# Does a flat inhibitor signal mean that the inhibitor layer is full?

## Question

I am working on a problem about area-selective deposition of silicon dioxide, with acetylacetone as the inhibitor that is meant to block an aluminium oxide surface. Each cycle has three steps: an inhibitor dose, a silicon precursor pulse and a coreactant pulse. Starting from a clean surface, a signal from the adsorbed inhibitor is read twice per cycle: $a_n$ just after the $n$-th inhibitor dose, and $b_n$ at the end of that cycle, just before the next dose. The readings are made up for the exercise and rounded to one decimal, in arbitrary units.

| cycle $n$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| $a_n$ | 24.1 | 25.7 | 26.3 | 26.0 | 26.3 | 25.8 | 26.2 | 26.2 |
| $b_n$ | 4.6 | 5.3 | 5.2 | 5.4 | 5.1 | 5.3 | 5.0 | 5.4 |

Each reading has an independent error with standard deviation $\sigma = 0.2$, rounding included. The signal is zero on the clean surface and proportional to the coverage, but I have no calibration, so I do not know what signal a full layer would give.

From the third cycle on, the upper row scatters about a constant value. Does that mean that the layer is saturated, and that the first dose had already filled 92 % of it? Can I extract the filling efficiency of a dose, the survival of the inhibitor and the absolute coverage from these numbers, and with what errors?

## Answer

A plateau means that each dose replaces what the rest of the cycle removed, and that balance can be struck at any coverage. Your upper row by itself cannot tell a nearly full layer from a sparse one. The two rows together can, without a calibration, because the inhibitor that survives a cycle occupies sites and so reduces the next uptake.

### 1. The model

The results rest on these premises.

- The surface has a fixed number of equivalent sites for the inhibitor. The coverage $\theta$ is the occupied fraction of them, so $\theta = 1$ means a saturated inhibitor layer. A site that loses its inhibitor is available again at the next dose, and no site is lost to deposited material.
- Each dose fills a fraction $f$ of the sites that are empty when it begins, and removes nothing.
- A fraction $r$ of the adsorbed inhibitor survives the precursor and coreactant steps taken together. These steps add no inhibitor.
- The fractions $f$ and $r$ are the same in every cycle, do not depend on coverage, and lie strictly between 0 and 1.
- The signal is $A\theta$, where the constant $A$ is the unknown signal of a full layer. The reading errors are independent and Gaussian with zero mean.

Write $\theta_n$ for the coverage just after the $n$-th dose. Apart from their errors, the readings are then

$$a_n = A\theta_n, \qquad b_n = A r\theta_n .$$

There are three unknowns, $f$, $r$ and $A$. Since the readings are made up, the values inferred below belong to this model and are not measured properties of acetylacetone on aluminium oxide.

### 2. The steady coverage and the approach to it

At the end of cycle $n$ the coverage is $r\theta_n$, so a fraction $1 - r\theta_n$ of the sites is empty. The next dose fills a fraction $f$ of these:

$$\theta_{n+1} = r\theta_n + f(1 - r\theta_n) = f + \lambda\theta_n, \qquad \lambda \equiv (1-f)\,r . \tag{1}$$

A steady coverage $\theta^*$ satisfies $\theta^* = f + \lambda\theta^*$, which gives

$$\boxed{\theta^* = \frac{f}{1 - (1-f)\,r}} \tag{2}$$

Subtracting the steady-state condition from (1) leaves

$$\theta_{n+1} - \theta^* = \lambda\,(\theta_n - \theta^*) .$$

The deviation from $\theta^*$ therefore shrinks by the factor $\lambda = (1-f)r$ per cycle. Since $0 < \lambda < 1$, the coverage converges from any starting value, without overshooting. Each factor of $\lambda$ comes from one part of the cycle: a fraction $r$ of any excess coverage survives until the next dose, and a fraction $f$ of that remainder ceases to be an excess because the dose would have filled those sites anyway.

On a clean surface the first dose gives $\theta_1 = f = \theta^*(1-\lambda)$. The first deviation is thus $-\lambda\theta^*$, and

$$\theta_n = \theta^*\,(1 - \lambda^n) . \tag{3}$$

The fraction of sites still open after a dose in the steady state follows from (2):

$$1 - \theta^* = \frac{(1-f)(1-r)}{1 - (1-f)\,r} . \tag{4}$$

This is positive for all $f$ and $r$ allowed by the premises. Moreover $\lambda < r$ whatever the value of $f$, so a small survival fraction produces a fast approach to the plateau even when the doses fill few sites.

### 3. What the upper row determines

Condense the table into three numbers: the first reading $x = a_1$, the mean $y$ of $a_4, \dots, a_8$, and the mean $z$ of $b_4, \dots, b_8$. Each mean contains $M = 5$ readings, and

$$x = 24.1, \qquad y = 26.10, \qquad z = 5.24 .$$

I take $y$ and $z$ as plateau values; section 4 bounds the transient left in them. The model then says

$$x = Af, \qquad y = A\theta^*, \qquad z = rA\theta^* . \tag{5}$$

By (2) and (3), the whole upper row is

$$a_n = Af\,\frac{1 - \lambda^n}{1 - \lambda} .$$

The three unknowns enter it through two combinations, $Af$ and $\lambda$. In particular $x/y = 1 - \lambda$. Your 92 % is therefore $1 - \lambda$, the fraction of the plateau reached by the first dose, and it yields $\lambda = 0.077$.

Now pick any $f$ between 0 and $1 - \lambda$, and set $r = \lambda/(1-f)$ and $A = x/f$. Every such choice gives the same upper row, while $\theta^* = f/(1-\lambda)$ runs through all values between 0 and 1. Two assumed trial values of $f$ show the spread:

| trial $f$ | $r$ | $A$ | $\theta^*$ |
|---|---|---|---|
| 0.3 | 0.109 | 80.3 | 0.325 |
| 0.9 | 0.766 | 26.8 | 0.975 |

No gain in the precision of the $a_n$ can separate these two cases. They differ in $r$, which is what the lower row supplies.

### 4. Inverting both rows

Multiply (1) by $A$ and use $b_n = Ar\theta_n$:

$$a_{n+1} = Af + (1-f)\,b_n . \tag{6}$$

The signal after a dose is a linear function of the signal before it, with slope $1 - f$. The unknown scale $A$ drops out of the slope. The first dose supplies the point $(0, x)$ on this line, and the plateau supplies the point $(z, y)$. Hence $1 - f = (y-x)/z$, and with (5)

$$r = \frac{z}{y}, \qquad f = 1 - \frac{y-x}{z} = \frac{D}{z}, \qquad \lambda = 1 - \frac{x}{y}, \tag{7}$$

where $D = x - (y - z)$. Here $x$ is the uptake of the clean surface and $y - z$ is the uptake in a steady cycle. Their difference $D = fz$ is the uptake prevented by the surviving inhibitor.

The scale follows from $A = x/f$, and the coverage from $\theta^* = y/A$:

$$A = \frac{xz}{D}, \qquad \theta^* = \frac{yD}{xz} = 1 - \frac{(y-x)(y-z)}{xz} . \tag{8}$$

The solution is unique. It lies in the allowed range when $0 < z < y$ and $0 < y - x < z$, and your data meet both conditions. With $D = 3.24$ they give

$$r = 0.201, \qquad f = 0.618, \qquad A = 39.0, \qquad \theta^* = 0.670 .$$

**The transient left in the means.** By (3), averaging over cycles 4 to 8 lowers both $y$ and $z$ below their plateau values by the factor $1 - \varepsilon$, with

$$\varepsilon = \frac{1}{5}\sum_{n=4}^{8}\lambda^n .$$

This factor cancels in $z/y$, so the estimate of $r$ is unaffected. Because $\lambda < r$, putting $r$ in place of $\lambda$ bounds $\varepsilon$ without using the inferred $f$. The deficit in $y$, which is $y\varepsilon/(1-\varepsilon)$, is then at most 0.011; with the inferred $\lambda$ it is 0.0002. Both are smaller than the standard error $\sigma/\sqrt{M} = 0.089$ of that mean, and the deficit in $z$ is smaller again by the factor $r$.

**The readings not used.** Five readings did not enter $x$, $y$ or $z$. Equation (3) predicts them as $a_n = y(1-\lambda^n)$ and $b_n = z(1-\lambda^n)$:

| reading | given | predicted |
|---|---|---|
| $a_2$ | 25.7 | 25.95 |
| $a_3$ | 26.3 | 26.09 |
| $b_1$ | 4.6 | 4.84 |
| $b_2$ | 5.3 | 5.21 |
| $b_3$ | 5.2 | 5.24 |

Each lies within $2\sigma$ of its prediction.

Compared with the inferred $f = 0.618$, the trial values $f = 0.3$ and $f = 0.9$ of section 3 fit the upper row equally well but miss the lower one. The plot shows the readings with $a_n = y(1-\lambda^n)$ and $b_n = r a_n$, drawn as continuous curves, where $y = 26.10$ and $\lambda = 0.077$ are held fixed and $r = \lambda/(1-f)$. All three cases share one upper curve, while the lower curve levels off at 5.2 for the inferred $f$ and at 2.9 and 20.0 for the two trial values.

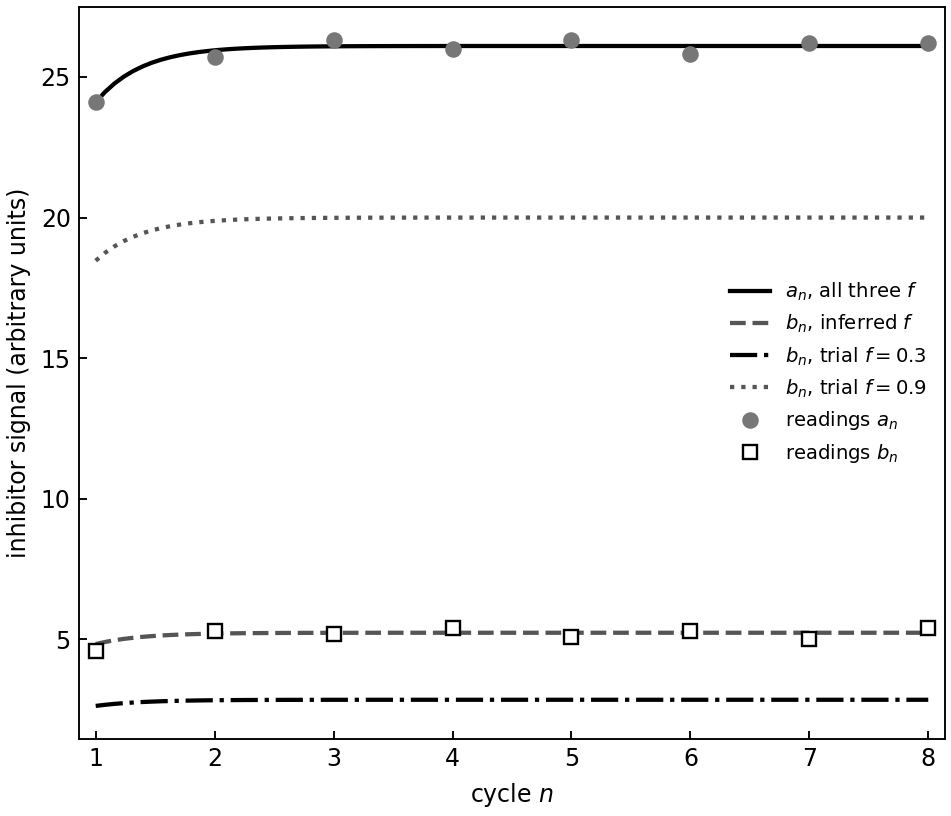

### 5. How the errors carry through

The numbers $x$, $y$ and $z$ are built from different readings, so their errors are independent, with

$$\sigma_x = \sigma, \qquad \sigma_y = \sigma_z = \frac{\sigma}{\sqrt{M}} .$$

To first order, an inferred quantity $q(x,y,z)$ changes by $\delta q = q_x\,\delta x + q_y\,\delta y + q_z\,\delta z$, where subscripts on $q$ denote partial derivatives. Multiply two such expressions and average. The cross terms vanish by independence, leaving

$$\operatorname{cov}(p,q) = p_x q_x\,\sigma_x^2 + p_y q_y\,\sigma_y^2 + p_z q_z\,\sigma_z^2, \qquad \sigma_q^2 = \operatorname{cov}(q,q) . \tag{9}$$

Differentiating (7) and (8) gives the coefficients:

| $q$ | $q_x$ | $q_y$ | $q_z$ |
|---|---|---|---|
| $r$ | $0$ | $-r/y$ | $1/y$ |
| $\lambda$ | $-1/y$ | $(1-\lambda)/y$ | $0$ |
| $f$ | $1/z$ | $-1/z$ | $(1-f)/z$ |
| $A$ | $-z(y-z)/D^2$ | $xz/D^2$ | $-x(y-x)/D^2$ |
| $\theta^*$ | $y(y-z)/(x^2z)$ | $-(2y-x-z)/(xz)$ | $y(y-x)/(xz^2)$ |

For the two fractions, (9) becomes

$$\sigma_r = \frac{\sigma}{y}\sqrt{\frac{1+r^2}{M}}, \qquad \sigma_f = \frac{\sigma}{z}\sqrt{1 + \frac{1 + (1-f)^2}{M}} . \tag{10}$$

Here and below, a quoted error is one standard deviation, to first order in the reading errors.

| quantity | estimate | error |
|---|---|---|
| survival fraction $r$ | 0.2008 | 0.0035 |
| convergence factor $\lambda$ | 0.077 | 0.008 |
| filling fraction $f$ | 0.618 | 0.042 |
| full-layer signal $A$ | 39.0 | 2.4 |
| steady coverage $\theta^*$ | 0.670 | 0.040 |

**Low survival makes $f$ hard to determine.** The error of $f$ is 12 times that of $r$. In (10), $\sigma_r$ contains $1/y$, whereas $\sigma_f$ contains $1/z = 1/(ry)$. The reason is that $f$ comes from the slope of the line (6), and the two points that fix the slope are a horizontal distance $z$ apart. As $r \to 0$ at fixed $A$, $f$ and $\sigma$, the plateau signal $y$ tends to $Af$ and $\sigma_f$ grows as $1/r$. In that limit every dose meets a clean surface, and the two points merge.

**A longer plateau helps little.** The single reading $x$ contributes 81 % of the variance of $f$. Letting $M \to \infty$ in (10) lowers $\sigma_f$ from 0.042 to $\sigma/z = 0.038$ and no further. To reduce this remainder with the estimator (7), you have to repeat the first dose on clean surfaces or lower the noise of that reading.

**The errors of $f$ and $A$ are correlated.** Equation (9) gives the correlation coefficient

$$\frac{\operatorname{cov}(f,A)}{\sigma_f\,\sigma_A} = -0.998 .$$

The product $fA$ is the reading $x$, so an overestimate of $f$ comes with a compensating underestimate of $A$. Indeed,

$$A^2\sigma_f^2 + f^2\sigma_A^2 + 2fA\operatorname{cov}(f,A) = \sigma^2 .$$

Dropping the covariance would assign to that product an error of 2.2 in place of 0.2. Any further quantity derived from these parameters should therefore be written in terms of $x$, $y$ and $z$ before (9) is applied.

**An interval for $f$ without linearising.** Since $f$ is a ratio with a noisy denominator, the first-order error needs a check. Put $g = 1 - f$ and $d = y - x$. At the true value of $g$, the combination $d - gz$ is linear in the readings, so it is Gaussian. By (6) its mean is zero, and its variance is $V + g^2\sigma_z^2$ with $V = \sigma_x^2 + \sigma_y^2$. The inequality

$$(d - gz)^2 \le k^2\,(V + g^2\sigma_z^2)$$

therefore holds with probability $\operatorname{erf}(k/\sqrt{2})$, for a chosen $k > 0$. It is quadratic in $g$. Provided $P = z^2 - k^2\sigma_z^2$ is positive, it is satisfied between the roots

$$g_\pm = \frac{dz \pm k\sqrt{VP + d^2\sigma_z^2}}{P} . \tag{11}$$

For $k = 2$, a confidence level of 95.4 %, this gives $0.5332 \le f \le 0.7026$. The first-order interval $f \pm 2\sigma_f$ runs from 0.5337 to 0.7030. The corresponding ends differ by less than a tenth of $\sigma_f$.

**Errors common to all readings.** A common gain factor changes $A$ and cancels from $r$, $f$, $\lambda$ and $\theta^*$, because these are unchanged when $x$, $y$ and $z$ are scaled together. A common baseline offset $\beta$ does not cancel. Setting $\delta x = \delta y = \delta z = \beta$ and summing the rows of the derivative table gives

$$\delta r = \frac{(1-r)\,\beta}{y}, \qquad \delta f = \frac{(1-f)\,\beta}{z} .$$

An assumed offset of $\beta = 0.2$ would shift $r$ by 0.0061 and $f$ by 0.015. The shift of $r$ exceeds its random error, while that of $f$ stays below its own. Averaging does not reduce either shift, so the quoted errors depend on your premise that the clean surface reads zero.

### 6. A measurement that fixes $f$ better

The error of the slope in (6) falls when the second point lies farther from the first. You can arrange this by giving a clean surface two inhibitor doses in succession, with no precursor or coreactant between them. Assume that nothing desorbs in the interval and that both doses have the same $f$ as before. The coverages are then $f$ and $f + f(1-f) = f(2-f)$.

Call the two readings $x'$ and $w$. Their ratio is $2 - f$, which gives a second estimate $f_2$ of the filling fraction. Its first-order change is $\delta f_2 = [(2-f_2)\,\delta x' - \delta w]/x'$, so

$$f_2 = 2 - \frac{w}{x'}, \qquad \sigma_{f_2} = \frac{\sigma}{x'}\sqrt{1 + (2-f_2)^2} . \tag{12}$$

The denominator is now the whole first-dose signal, and $r$ has dropped out.

Take $x' = 23.9$ and $w = 33.5$ from a second sample, again made up for the exercise and with the same $\sigma$. Then

$$f_2 = 0.598 \pm 0.014 .$$

Two readings have given an error 2.9 times smaller than that of the estimate from the cycles. The two estimates share no reading, so the variances add in their difference:

$$f - f_2 = 0.020 \pm 0.045 .$$

The difference is smaller than its error. The data are thus consistent with the premise that a dose fills the same fraction of the empty sites whether or not the surface has been through the precursor and coreactant steps.

Now use $f_2$ from the double dose together with $r$ from the cycles. These two are independent, and the derivatives of (2) are

$$\frac{\partial\theta^*}{\partial f} = \frac{1-r}{(1-\lambda)^2}, \qquad \frac{\partial\theta^*}{\partial r} = \frac{f(1-f)}{(1-\lambda)^2} .$$

With $\lambda$ now evaluated as $(1-f_2)r$, the errors are

$$\sigma_{\theta^*} = \frac{\sqrt{(1-r)^2\sigma_{f_2}^2 + f_2^2(1-f_2)^2\sigma_r^2}}{(1-\lambda)^2}, \qquad \sigma_\lambda = \sqrt{r^2\sigma_{f_2}^2 + (1-f_2)^2\sigma_r^2},$$

and the results are

$$\boxed{\theta^* = 0.651 \pm 0.014, \qquad \lambda = 0.0806 \pm 0.0032}$$

So the layer is not saturated. On the plateau, 35 % of the inhibitor sites are open when the precursor pulse begins, and the coverage falls to $r\theta^* = 0.131$ by the end of the cycle.

The readings do not say in which step the loss occurs. If fractions $r_p$ and $r_c$ survive the precursor and the coreactant, they enter (1) through the product $r = r_p r_c$. The coverage at the end of the precursor pulse, $r_p\theta^*$, can therefore lie anywhere between $r\theta^*$ and $\theta^*$. A third reading per cycle, taken between the two pulses, would give $r_p$ as its ratio to $a_n$.

### 7. How many doses a fuller layer needs

Suppose that each cycle begins with $m$ successive doses, under the assumptions of section 6. Each dose multiplies the empty fraction by $1 - f$, so (1) to (4) hold with $1 - f$ replaced by $(1-f)^m$. By (4), a target coverage $\theta_t$ is reached when

$$\frac{(1-f)^m(1-r)}{1 - (1-f)^m r} \le 1 - \theta_t, \qquad \text{that is,} \qquad (1-f)^m \le \frac{1-\theta_t}{1 - r\theta_t} .$$

Taking logarithms and dividing by the negative number $\ln(1-f)$ gives

$$m \ge m_0 = \frac{\ln\left[(1-\theta_t)/(1 - r\theta_t)\right]}{\ln(1-f)} . \tag{13}$$

The errors enter through

$$\frac{\partial m_0}{\partial f} = \frac{m_0}{(1-f)\ln(1-f)}, \qquad \frac{\partial m_0}{\partial r} = \frac{\theta_t}{(1 - r\theta_t)\ln(1-f)} .$$

For a target of $\theta_t = 0.99$, inserting $f_2$ and $r$ and adding their two contributions in quadrature gives $m_0 = 4.81 \pm 0.19$. Five doses per cycle reach the target at the best estimates, with $\theta^* = 0.9916$, but they exceed $m_0$ by less than two standard deviations. Six doses exceed it by more than two standard deviations and give $\theta^* = 0.9966$.